# How a bowed GaN-on-sapphire wafer responds to a change

A free c-plane sapphire wafer of diameter 100 mm and thickness $h_s=$ 430 µm carries a GaN film of thickness $h_f=$ 20 µm. The film has an assumed uniform, equibiaxial compressive mismatch stress of magnitude $\sigma=$ 0.8 GPa. The wafer is bowed. What happens to its shape if one condition changes at a time?

- **A.** The film is grown to 25 µm.
- **B.** The substrate is 650 µm thick.
- **C.** The wafer diameter is 150 mm.
- **D.** The film stress turns tensile, with the same magnitude.

## Model and conventions

The substrate is modelled as an isotropic elastic plate of radius $R$, Young's modulus $E$ and Poisson ratio $\nu$. Gravity and the film's own stiffness are left out, slopes are small, and the deflection is restricted to $w=(\kappa_1x^2+\kappa_2y^2)/2$. The film force per length is $f=\sigma h_f$. Curvature is positive when the film side is convex, and $f$ is positive in compression.

Write $S=\kappa_1+\kappa_2$ and $K=\kappa_1\kappa_2$. There are three contributions to the energy per area.

1. **Bending** costs $\tfrac{D}{2}[S^2-2(1-\nu)K]$, with $D=Eh_s^3/[12(1-\nu^2)]$.
2. **The film** acts at distance $h_s/2$ from the midplane and contributes $-mS$, with $m=fh_s/2$.
3. **Stretching** follows from compatibility, $\nabla^4\phi=-Eh_sK$, where $\phi$ is the stress function of the in-plane forces. With a free edge,
$$\phi=-\frac{Eh_sK}{64}(R^2-r^2)^2 .$$
The radial and hoop forces per length are $N_r=Eh_sK(R^2-r^2)/16$ and $N_\theta=Eh_sK(R^2-3r^2)/16$. Their elastic energy, averaged over the disc, is $Eh_sK^2R^4/384$.

The area average of $N_r+N_\theta$ is zero, so the film's uniform in-plane strain adds just a constant. The total is
$$u=\frac{D}{2}S^2-mS-D(1-\nu)K+\frac{Eh_sR^4}{384}K^2 .$$

## The threshold

Real curvatures require $K\le S^2/4$. Without this constraint, $u$ is a convex function of $S$ plus a convex function of $K$, with its minimum at
$$S=\frac{6f(1-\nu^2)}{Eh_s^2},\qquad K=\frac{16h_s^2}{(1+\nu)R^4}.$$
For $f>0$ this point is admissible when $f\ge f_c$, where $K=S^2/4$ gives
$$f_c=\frac{4Eh_s^3}{3(1-\nu^2)\sqrt{1+\nu}\,R^2}.$$
Below $f_c$ the minimum lies on the boundary $K=S^2/4$, which is a sphere.

Let $\lambda=f/f_c$ and $\kappa_c=\frac{4h_s}{\sqrt{1+\nu}\,R^2}$. Then

- for $\lambda<1$: $\kappa_1=\kappa_2=x\kappa_c$, with $(1+\nu)x+(1-\nu)x^3=2\lambda$;
- for $\lambda\ge1$: $\kappa_{1,2}=\kappa_c\left(\lambda\pm\sqrt{\lambda^2-1}\right)$.

## Prediction by reasoning

The control parameter scales as
$$\lambda\propto\frac{\sigma h_fR^2}{h_s^3}.$$

**A.** More film raises $f$ and leaves $f_c$ unchanged. If the threshold is crossed, $K$ is fixed while $S$ grows with $f$. One curvature then rises and the other falls, although the force has increased.

**B.** A thicker substrate lowers $\lambda$, so the wafer stays spherical. Dividing the sphere's force balance by $h_s$ gives
$$\frac{Eh_s^2}{12(1-\nu)}\kappa+\frac{ER^4}{192}\kappa^3=\frac f2 .$$
A larger $h_s$ therefore lowers $\kappa$. The stretching term shrinks as well and leaves more of the load to bending, so $\kappa$ falls by less than the factor $h_s^{-2}$.

**C.** A larger radius raises $\lambda$. Beyond the threshold $S$ does not depend on $R$, while $K\propto R^{-4}$. The wafer rolls towards a cylinder: one curvature tends to $S$, the other to zero.

**D.** Reversing $m$ and both curvatures leaves $u$ unchanged. The wafer bows the other way with the same magnitude, and the threshold applies to $|f|$.

## Calculation

For equal in-plane strains and zero normal stress, the c-plane biaxial modulus is
$$\frac{E}{1-\nu}=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}}.$$
The compiled values $C_{11}=$ 497.4 GPa (Liu 2023), $C_{12}=$ 162.8 GPa, $C_{13}=$ 116 GPa and $C_{33}=$ 500.9 GPa (Oses 2018) give 606 GPa. With an assumed $\nu=$ 0.25, the model has $E=$ 455 GPa.

The starting wafer has $f=$ 16 kN/m and $f_c=$ 18.4 kN/m. It is spherical, and it reaches the threshold when $\lambda$ grows by a factor of 1.15. The changes multiply $\lambda$ by 1.25 (A), 0.290 (B) and 2.25 (C), so A and C cross the threshold and B does not.

The film thickness $h_f$ is varied in the plot of the mean curvature $S/2$ and the geometric mean $\sqrt{K}$, with the substrate thickness of 430 µm, the diameter of 100 mm, the compressive stress of 0.8 GPa and the elastic constants held fixed. The two coincide for the sphere up to the threshold at 23.0 µm. Beyond it $\sqrt{K}$ stays constant while $S/2$ keeps growing, so $\kappa_1$ and $\kappa_2$ are no longer equal.

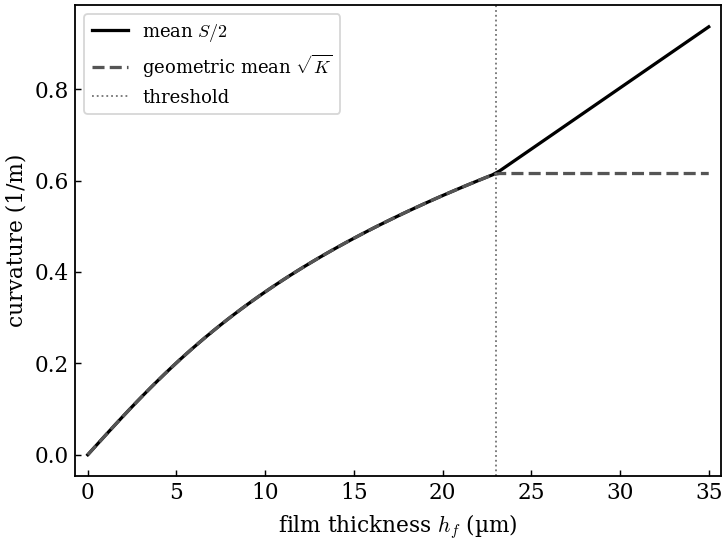

| Case | $\lvert f\rvert/f_c$ | $\kappa_1$ (1/m) | $\kappa_2$ (1/m) | Shape |
|---|---|---|---|---|
| Start | 0.870 | 0.567 | 0.567 | sphere |
| A | 1.09 | 0.931 | 0.407 | two unequal curvatures |
| B | 0.252 | 0.346 | 0.346 | sphere |
| C | 1.96 | 0.995 | 0.0752 | near-cylinder |
| D | 0.870 | −0.567 | −0.567 | sphere, reversed |

In A, a film thicker by 25 % raises one curvature by 64.1 % and lowers the other by 28.3 %. In B, the curvature falls to 0.610 of its starting value, whereas $h_s^{-2}$ scaling would give 0.438. In C, the ratio $\kappa_1/\kappa_2$ reaches 13.2. These values belong to the model with its assumed $\sigma$ and $\nu$.